\section{Charge neutrality level from the barrier versus work-function line}

A straight line through measured n-type barriers, together with the electron affinity, gives the position of the charge neutrality level, provided the linear pinning model holds. With the line written as
\begin{equation}
\phi_B = S\,\phi_M + b ,
\label{line}
\end{equation}
the result to be shown is
\begin{equation}
\Phi_0 \equiv E_c-E_{\mathrm{CNL}} = \frac{b+S\chi}{1-S}, \qquad 0<S<1 .
\label{result}
\end{equation}
Lines with different $S$, but with the same $\chi$ and $\Phi_0$, cross at the work function
\begin{equation}
\phi^{*}=\chi+\Phi_0 ,
\label{cross}
\end{equation}
where the barrier equals $\Phi_0$.

A model with one unknown, the number of electrons moved across the interface, shows both statements. It is solved below for a model contact to n-Ge.

\subsection{Conventions}

All of the following quantities are energies:
\begin{itemize}
\item $\phi_M$ is the metal work function, from the Fermi level up to the vacuum level.
\item $\chi$ is the electron affinity, from the conduction band edge up to the vacuum level.
\item $\phi_B=E_c-E_F$ is the n-type barrier, taken at the interface.
\item $\Phi_0=E_c-E_{\mathrm{CNL}}$ is the depth of the charge neutrality level below the conduction band edge at the interface.
\end{itemize}
The elementary charge $q$ is positive. The interface states are neutral when $E_F=E_{\mathrm{CNL}}$. They are negatively charged when $E_F$ lies above that level and positively charged when it lies below.

\subsection{The smallest model: one sheet, one unknown}

The model has two charged planes, the metal surface and a sheet of interface states on the semiconductor. A gap of thickness $d$ and permittivity $\varepsilon=\varepsilon_i\varepsilon_0$ separates them. Four premises define it:
\begin{enumerate}
\item The metal and the sheet exchange electrons and share one Fermi level.
\item The sheet has a constant density of states $D$, per area and energy, over the range in which its occupation differs from that of the neutral sheet.
\item The space charge of the semiconductor is left out of the charge balance, and so is image-force lowering.
\item $\chi$, $\Phi_0$ and the metal work function do not depend on the transferred charge.
\end{enumerate}

Let $n$ be the number of electrons per area that move from the metal to the sheet. A negative $n$ means transfer the other way. Filling the sheet from $E_{\mathrm{CNL}}$ to $E_F$ takes
\begin{equation}
n=D\,(E_F-E_{\mathrm{CNL}})=D\,(\Phi_0-\phi_B).
\label{filling}
\end{equation}
This also holds at finite temperature. The thermally filled tail above $E_F$ and the emptied tail below it have equal areas when $D$ is constant across both.

The second relation comes from electrostatics. The sheet charge per area is $-qn$, and the metal carries $+qn$. The potential energy of an electron is therefore higher at the sheet than at the metal by $q^2nd/\varepsilon$. Measured from the common Fermi level, the vacuum level is at $\phi_M$ beside the metal and at $\phi_B+\chi$ beside the semiconductor. Hence
\begin{equation}
\phi_B+\chi=\phi_M+\frac{q^2 d}{\varepsilon}\,n .
\label{vacuum}
\end{equation}

Inserting (\ref{filling}) in (\ref{vacuum}) and using the dimensionless coupling
\begin{equation}
\lambda=\frac{q^2Dd}{\varepsilon}
\label{lambda}
\end{equation}
gives
\begin{equation}
(1+\lambda)\,\phi_B=\phi_M-\chi+\lambda\Phi_0 .
\end{equation}
With $S=1/(1+\lambda)$, the factor in front of $\Phi_0$ becomes $\lambda/(1+\lambda)=1-S$. The closed solution is
\begin{equation}
\phi_B=S(\phi_M-\chi)+(1-S)\Phi_0,
\qquad S=\frac{1}{1+\lambda}.
\label{solution}
\end{equation}
This is the linear pinning model, with its slope now expressed through $D$, $d$ and $\varepsilon$.

\subsection{An energy check on the signs}

The same barrier follows from minimising an energy. For sharp filling, the energy per area of the transferred charge is
\begin{equation}
W(n)=n(\phi_M-\chi-\Phi_0)+\frac{n^2}{2D}+\frac{q^2d}{2\varepsilon}n^2 .
\label{energy}
\end{equation}
The first term lifts electrons from the metal Fermi level to the neutrality level. The second fills states away from that level. The third is the field energy in the gap. Setting $dW/dn=0$ gives
\begin{equation}
n=-\frac{D(\phi_M-\phi^*)}{1+\lambda}.
\label{transfer}
\end{equation}
Since (\ref{filling}) means $\phi_B=\Phi_0-n/D$, the barrier is
\begin{equation}
\phi_B=\Phi_0+S(\phi_M-\phi^*),
\label{pivot}
\end{equation}
which is (\ref{solution}) in another arrangement. A metal with $\phi_M>\phi^*$ takes electrons from the sheet, and its barrier is larger than $\Phi_0$. A metal with $\phi_M<\phi^*$ gives electrons to the sheet, and its barrier is smaller than $\Phi_0$.

\subsection{Reading the neutrality level from the line}

Comparing (\ref{line}) with (\ref{solution}) gives the intercept
\begin{equation}
b=(1-S)\Phi_0-S\chi=\Phi_0-S\phi^* .
\label{intercept}
\end{equation}
Solving the first form for $\Phi_0$ gives (\ref{result}). The second form shows that $b$ itself is not the depth of the neutrality level. The intercept belongs to $\phi_M=0$, and it lies below $\Phi_0$ by $S\phi^*$.

The result also has a graphical form. Without interface states, $S=1$ and $\phi_B=\phi_M-\chi$. Setting this barrier equal to $S\phi_M+b$ gives
\begin{equation}
\phi_M=\frac{\chi+b}{1-S},\qquad
\phi_B=\frac{b+S\chi}{1-S}.
\end{equation}
The barrier at this intersection is $\Phi_0$. To find the neutrality level on a plot, draw the line $\phi_M-\chi$ and read the barrier where the measured line meets it.

At the intersection no charge is transferred, as (\ref{transfer}) shows for $\phi_M=\phi^*$. The density $D$ then has no influence on the barrier. This is why lines with different $S$ pass through the same point.

\subsection{Numbers for a model contact to n-Ge}

The band gap of Ge is the compiled value 0.66 eV at 300 K (Wing 2021). The other parameters are assumed: $\chi=$ 4.0 eV, $\Phi_0=$ 0.55 eV, $d=$ 0.5 nm and $\varepsilon_i=$ 2. Interface 1 has an assumed density of states of 4 × 10¹⁴ eV$^{-1}$\,cm$^{-2}$. Interface 2 has half of that, 2 × 10¹⁴ eV$^{-1}$\,cm$^{-2}$, with all other parameters unchanged. Two model metals have the assumed work functions 4.2 eV and 5.2 eV.

Equations (\ref{lambda}), (\ref{solution}) and (\ref{intercept}) then give:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Interface 1 & Interface 2\\
\hline
Coupling $\lambda$ & 18.1 & 9.05\\
Slope $S$ & 0.0524 & 0.0995\\
Intercept $b$ (eV) & 0.312 & 0.097\\
Barrier, first metal (eV) & 0.532 & 0.515\\
Barrier, second metal (eV) & 0.584 & 0.615\\
\hline
\end{tabular}
\end{center}

All four barriers are smaller than the band gap. To use the first column as data, find the slope from the two barriers:
\begin{equation}
S=\frac{\phi_B(\phi_{M,2})-\phi_B(\phi_{M,1})}{\phi_{M,2}-\phi_{M,1}},
\qquad b=\phi_B(\phi_{M,1})-S\phi_{M,1}.
\label{twopoints}
\end{equation}
Then apply (\ref{result}). The outcome is $\Phi_0=$ 0.550 eV, the value put into the model. The neutrality level lies 0.110 eV above the valence band edge, because $E_{\mathrm{CNL}}-E_v=E_g-\Phi_0$. The intercept of interface 1, 0.312 eV, would give a wrong depth if it were taken for $\Phi_0$.

\subsection{Two lines determine the affinity as well}

One line requires $\chi$ as an input. Two lines with $S_1\neq S_2$ and common values of $\chi$ and $\Phi_0$ do not. Equating the two barriers gives
\begin{equation}
\phi^*=\frac{b_1-b_2}{S_2-S_1},\qquad
\Phi_0=S_1\phi^*+b_1,\qquad
\chi=\phi^*-\Phi_0 .
\label{twolines}
\end{equation}
For the two model interfaces the crossing is at 4.550 eV, which equals $\chi+\Phi_0$.

The small difference of the slopes in the denominator amplifies errors. Suppose that all barriers of interface 2 are read too high by $\delta$, so that $b_2$ rises by $\delta$. The inferred $\phi^*$ then falls by $\delta/(S_2-S_1)$, and the inferred $\Phi_0$ falls by $S_1\delta/(S_2-S_1)$. For an assumed $\delta=$ 5 meV, these shifts are 106 meV and 5.55 meV. For this error of interface 2, the shift of the neutrality depth is smaller than that of the crossing work function by the factor $S_1$.

\subsection{How errors of one line enter}

At fixed $S$ and $b$, (\ref{result}) gives
\begin{equation}
\frac{\partial\Phi_0}{\partial\chi}=\frac{S}{1-S}=\frac{1}{\lambda}.
\end{equation}
An assumed affinity error of 0.1 eV changes the inferred $\Phi_0$ of interface 1 by 5.53 meV. Strong pinning thus reduces the influence of $\chi$.

A slope error needs a statement of what is held fixed. Let the line turn about a point $(\bar\phi_M,\bar\phi_B)$. Its intercept is $b=\bar\phi_B-S\bar\phi_M$, so
\begin{equation}
\Phi_0=\frac{\bar\phi_B-S(\bar\phi_M-\chi)}{1-S}.
\end{equation}
Differentiation at fixed $\bar\phi_M$, $\bar\phi_B$ and $\chi$ gives
\begin{equation}
\frac{\partial\Phi_0}{\partial S}
=\frac{\bar\phi_B-\bar\phi_M+\chi}{(1-S)^2}
=\frac{\phi^*-\bar\phi_M}{1-S}.
\label{slopeerror}
\end{equation}
The last step uses (\ref{solution}) for $\bar\phi_B$.

Take an assumed slope error of 0.01 on interface 1. If the intercept at $\bar\phi_M=0$ is held fixed, the first-order change of $\Phi_0$ is 48.0 meV. If the line turns about the mean point of the two metals, at 4.7 eV, the change is −1.58 meV. The second change is smaller in magnitude because the mean work function is closer to $\phi^*$ than zero is.

This gives two rules for evaluating such a line. Carry the correlated errors of $S$ and $b$ together. If the line turns about the mean point of the metals, choose them with a mean work function close to $\phi^*$, since the first-order slope error then vanishes at $\bar\phi_M=\phi^*$.

\subsection{Comparison with a general interface charge}

The constant density $D$ made the barrier curve straight. The common crossing needs less. Let the transferred charge be
\begin{equation}
n=-N\,g(\phi_B-\Phi_0),
\end{equation}
where $N\ge 0$ sets the number of states and $g$ is a continuous, strictly increasing function with $g(0)=0$. Equation (\ref{vacuum}) becomes
\begin{equation}
\phi_M-\phi^*=(\phi_B-\Phi_0)+U g(\phi_B-\Phi_0),
\qquad U=\frac{q^2Nd}{\varepsilon}.
\label{general}
\end{equation}
The right-hand side increases strictly with $\phi_B$ and is zero at $\phi_B=\Phi_0$. For $\phi_M=\phi^*$ the barrier is therefore $\Phi_0$, whatever the value of $N$. The crossing survives when the curves are no longer straight.

If $g$ is differentiable at zero, the slope of the barrier curve at the crossing is
\begin{equation}
S_0=\frac{1}{1+U g'(0)} .
\end{equation}
The tangent there has the intercept $b=\Phi_0-S_0\phi^*$. Formula (\ref{result}), applied to this tangent with $S_0<1$, returns $\Phi_0$. A line through two distant points of a curved relation need not do so.

\subsection{One level per site}

A single level shows the difference. Let the sheet have $N$ sites per area, each with one spin-degenerate level at $E_t$. A site is neutral with one electron, and its electrons interact through the mean potential of the sheet alone. The mean occupation is $2f$, with
\begin{equation}
f=\frac{1}{1+\exp[(E_t-E_F)/k_BT]} .
\end{equation}
Neutrality requires $f=1/2$, so $E_{\mathrm{CNL}}=E_t$. From $E_t-E_F=\phi_B-\Phi_0$ it follows that
\begin{equation}
n=N(2f-1)=-N\tanh\frac{\phi_B-\Phi_0}{2k_BT}.
\end{equation}
The relation between metal and barrier is closed when written as a function of the barrier:
\begin{equation}
\phi_M=\chi+\phi_B+U\tanh\frac{\phi_B-\Phi_0}{2k_BT},
\qquad
S_0=\frac{1}{1+U/(2k_BT)} .
\label{onelevel}
\end{equation}

Take an assumed site density of 2 × 10¹³ cm$^{-2}$ at 300 K, with $\chi$, $\Phi_0$, $d$ and $\varepsilon_i$ as before. Then $U=$ 0.905 eV and $S_0=$ 0.0541. Solving (\ref{onelevel}) for the two model metals gives barriers of 0.5302 eV and 0.5921 eV. The straight line through them has the slope 0.0619, which is larger than $S_0$. The hyperbolic tangent flattens away from zero, so the level screens a further change of work function less effectively there.

Do the barrier curves still share one crossing when one of them is bent? The figure shows $\phi_B$ against $\phi_M$ for interface 1 ($D=$ 4 × 10¹⁴ eV$^{-1}$\,cm$^{-2}$), interface 2 ($D=$ 2 × 10¹⁴ eV$^{-1}$\,cm$^{-2}$) and the one-level sheet ($N=$ 2 × 10¹³ cm$^{-2}$, $T=$ 300 K), all with $\chi=$ 4.0 eV, $\Phi_0=$ 0.55 eV, $d=$ 0.5 nm and $\varepsilon_i=$ 2. All three pass through the point $(\phi^*,\Phi_0)$, where the one-level curve runs close to the line of interface 1, and on both sides it becomes steeper and leaves that line.

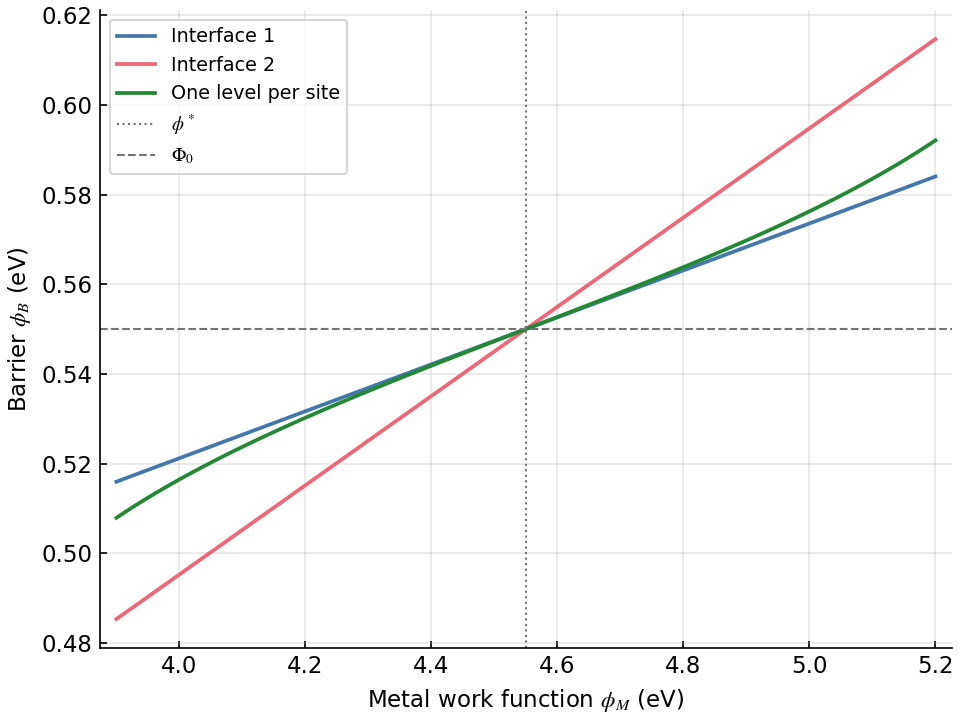

Formula (\ref{result}), applied to this straight line, returns 0.5520 eV. It differs from the level position put into the model by 2.0 meV. The constant-density sheet has no such difference, because its barrier relation is the straight line assumed by the formula.

\subsection{Exercise}

Two interfaces on one model semiconductor share $\chi$ and $\Phi_0$. Their barrier lines have the given slopes 0.05 and 0.30. For a metal of work function 4.3 eV, the given barriers are 0.545 eV and 0.47 eV, in the same order. Find $\phi^*$, $\Phi_0$ and $\chi$.

\textbf{Solution.} Call the interfaces $a$ and $b$, their barriers $y_a$ and $y_b$, and the common work function $\phi_m$. The lines are $y_a+S_a(\phi_M-\phi_m)$ and $y_b+S_b(\phi_M-\phi_m)$. They meet at
\begin{equation}
\phi^*=\phi_m+\frac{y_a-y_b}{S_b-S_a},
\qquad
\Phi_0=y_a+S_a(\phi^*-\phi_m).
\end{equation}
The numbers are $\phi^*=$ 4.60 eV, $\Phi_0=$ 0.560 eV and $\chi=\phi^*-\Phi_0=$ 4.04 eV.